Radio-frequency ion energy width and the lowest usable bias frequency

Problem

A chlorinated silicon surface is bombarded with Ar⁺ ions during the removal step of an atomic layer etching cycle. The wafer is biased at 13.56 MHz. The removal step is to expose the surface to ion energies between two thresholds: above the lower one the chlorinated layer is removed, and above the upper one the silicon beneath it is sputtered as well. Both thresholds are treated as sharp.

Data:

- ion mass M = 39.948 amu, ion charge +e
- mean sheath voltage V₀ = 50 V
- amplitude of the rf sheath voltage V₁ = 20 V
- ion current density j = 1 A/m²
- assumed lower threshold, removal of the chlorinated layer: E_lo = 40 eV
- assumed upper threshold, sputtering of silicon: E_hi = 55 eV

The sheath is collisionless and free of electrons, and its width s is fixed in time. Ions enter it at a constant rate and with zero initial velocity. The field has the Child-law profile at every instant and is proportional to the instantaneous sheath voltage.

(a) Find the sheath width and the ion transit time.
(b) Derive the width ΔE of the ion energy distribution to first order in V₁ and to leading order in the inverse frequency, and evaluate it at 13.56 MHz.
(c) Find the lowest bias frequency at which all ions arrive inside the energy window. Hold V₀, V₁ and j fixed as the frequency changes.
(d) Find the fraction of ions above the upper threshold if the frequency is lowered to 6.78 MHz.

Conventions

The coordinate x runs from the sheath edge, x = 0, to the wafer, x = s. The voltage drop φ is counted from the sheath edge and is positive, so the field that drives ions to the wafer is F = dφ/dx. The sheath voltage is V(t) = V₀ + V₁ sin ωt, where ω = 2πf. Since V₁ < V₀, the field keeps its direction throughout the cycle. The symbol E denotes kinetic energy at the wafer, and ΔE is the full distance between the lowest and the highest energy.

Solution

(a) Sheath width and transit time

Consider first the mean voltage alone. An ion that starts at rest has the speed √(2eφ/M) after a voltage drop φ. With the ion charge density j/√(2eφ/M), Poisson's equation reads

d²φ/dx² = (j/ε₀) √(M/(2eφ)).

The solution with φ = 0 and dφ/dx = 0 at the sheath edge, and φ = V₀ at the wafer, is

φ₀(x) = V₀ (x/s)^(4/3).

Inserting it into Poisson's equation gives the Child law

j = (4/9) ε₀ √(2e/M) V₀^(3/2) / s².

Solved for the width,

s = [ (4/9) ε₀ √(2e/M) V₀^(3/2) / j ]^(1/2) = 1.75 mm.

The mean field is F₀ = (4V₀/(3s)) (x/s)^(1/3). The speed at the wafer is

v₀ = √(2eV₀/M) = 15.5 km/s.

Inside the sheath the speed is dx/dt = v₀ (x/s)^(2/3). Separating the variables, with the ion leaving the edge at t = 0, gives 3(x/s)^(1/3) = v₀t/s, and therefore

x₀(t) = s (t/τ)³, τ = 3s/v₀ = 338 ns.

The factor 3 arises because the ion spends much of its transit at low speed near the sheath edge.

(b) Width of the energy distribution

The rf part of the voltage adds the field

F₁(x,t) = (4V₁/(3s)) (x/s)^(1/3) sin ωt.

Define W = Mv²/2 − eφ₀(x). The mean field alone conserves W, so W changes only through the work of the rf field:

dW/dt = e F₁(x,t) v.

An ion starts with W = 0. At the wafer φ₀ = V₀, so its kinetic energy is E = eV₀ + δE, where δE is the work done by F₁. To first order in V₁ this work is evaluated along the unperturbed orbit x₀(t). There (x₀/s)^(1/3) = t/τ and dx₀/dt = (3s/τ)(t/τ)², so the power is

e F₁ v = (4eV₁/τ) (t/τ)³ sin(rf phase).

Let θ be the rf phase at which the ion reaches the wafer, let Ω = ωτ be the phase that elapses during the transit, and let u = t/τ. Then

δE = 4eV₁ ∫₀¹ u³ sin(θ − Ω + Ωu) du.

Repeated integration by parts gives

δE = 4eV₁ [ −cos θ/Ω + 3 sin θ/Ω² + 6 cos θ/Ω³ − 6 sin θ/Ω⁴ + 6 sin(θ − Ω)/Ω⁴ ].

For many rf periods per transit, Ω ≫ 1, the leading term is

δE = −(4eV₁/Ω) cos θ.

Ions arrive at all phases θ, so δE runs from −4eV₁/Ω to +4eV₁/Ω. The full width is

ΔE = 8eV₁/(ωτ) = [8eV₁/(3ωs)] √(2eV₀/M).

The units are consistent: eV₁ is an energy, and v₀/(ωs) is a speed divided by a speed.

At 13.56 MHz the angular frequency is ω = 8.52 × 10⁷ s⁻¹ and the transit phase is Ω = 28.8, which corresponds to 4.58 rf periods. The width is

ΔE = 8 × 20 eV / 28.8 = 5.56 eV.

The energies extend from 47.2 eV to 52.8 eV. Both ends lie inside the assumed window, so the bias at 13.56 MHz meets the requirement.

(c) Lowest usable frequency

The distribution is centred on eV₀. It fits into the window if both of its ends do:

eV₀ + ΔE/2 ≤ E_hi and eV₀ − ΔE/2 ≥ E_lo.

The two conditions together are

ΔE ≤ ΔE_max = 2 min(E_hi − eV₀, eV₀ − E_lo).

The distance to the upper threshold is 5 eV and the distance to the lower one is 10 eV. The upper threshold sets the limit, and ΔE_max = 10 eV.

This is less than the window width E_hi − E_lo = 15 eV, because eV₀ is not at the centre of the window. A distribution as wide as the window would reach up to 57.5 eV and would sputter silicon.

With V₀ and j fixed, the Child law fixes s, and ΔE is proportional to 1/ω. The condition on ΔE thus becomes a lower bound on the frequency:

ω_min = [8eV₁/(3s ΔE_max)] √(2eV₀/M) = 4.74 × 10⁷ s⁻¹,

f_min = ω_min/(2π) = 7.54 MHz.

Substituting the Child-law width shows how the bound depends on the process conditions:

ω_min = (4eV₁/ΔE_max) (j/ε₀)^(1/2) [2e/(MV₀)]^(1/4).

At fixed voltages and thresholds, a fourfold ion current density doubles the lowest usable frequency, since it halves the sheath width and with it the transit time.

The highest ion energy falls with increasing frequency and meets the upper threshold at f_min = 7.54 MHz, while the lowest energy stays above the lower threshold over the whole range shown. The curves are the leading-order ends of the distribution, eV₀ ± ΔE/2, plotted against the bias frequency for V₀ = 50 V, V₁ = 20 V and j = 1 A/m².

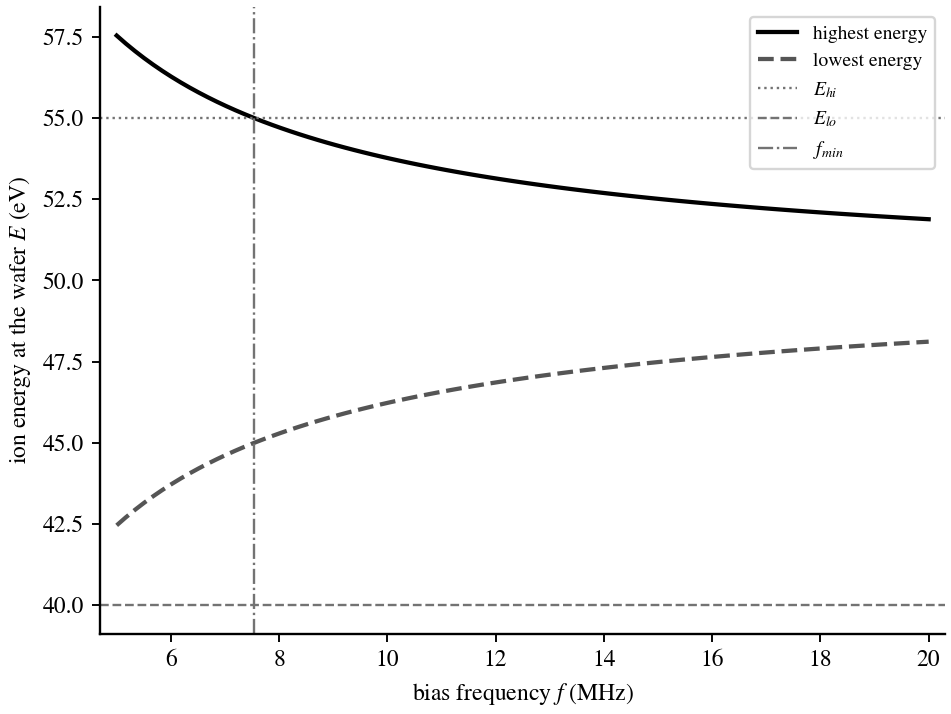

The terms dropped in part (b) can now be restored. For fixed Ω the complete first-order δE is a sinusoid in θ, and its full width is

ΔE₁ = (8eV₁/Ω) K(Ω),

K² = 1 − 3/Ω² + 72/Ω⁶ + (12/Ω³) [ (1 − 6/Ω²) sin Ω + (3/Ω − 6/Ω³) cos Ω ].

K tends to 1 for large Ω, which recovers the leading result. At f_min the transit phase is 16 and K = 0.9934. Setting ΔE₁ = ΔE_max and solving numerically near this phase gives 7.49 MHz in place of 7.54 MHz.

Both values remain first order in V₁. At f_min the amplitude of the energy modulation is ΔE_max/2, and from E = Mv²/2 the relative speed modulation at the wafer is ΔE_max/(4eV₀) = 0.0500.

(d) Ions above the upper threshold at a lower frequency

At 6.78 MHz the leading-order width is ΔE = 11.1 eV. The upper end of the distribution is at 55.6 eV, above E_hi, while the lower end at 44.4 eV is still above E_lo.

Ions enter at a constant rate, so their arrival phases are uniformly distributed to the order used here. From E = eV₀ − (ΔE/2) cos θ, the normalised energy distribution is

g(E) = 1 / { π √[ (ΔE/2)² − (E − eV₀)² ] }, |E − eV₀| < ΔE/2.

It has its minimum at eV₀ and rises towards both ends. Integration from E_hi to the upper end gives the fraction

P = (1/π) arccos[ 2(E_hi − eV₀)/ΔE ] = 0.144.

The upper end exceeds the threshold by 0.563 eV, yet 14.4 percent of the ions lie above it, because the distribution is concentrated at its ends.

Summary of the leading-order results

Frequency (MHz) | Ω | ΔE (eV) | Lowest E (eV) | Highest E (eV)
13.56 | 28.8 | 5.56 | 47.2 | 52.8
7.54 | 16 | 10 | 45 | 55
6.78 | 14.4 | 11.1 | 44.4 | 55.6

For the stated sheath and the assumed thresholds, the lowest usable bias frequency is 7.54 MHz to leading order. The bias at 13.56 MHz lies above this bound by a factor of 1.80.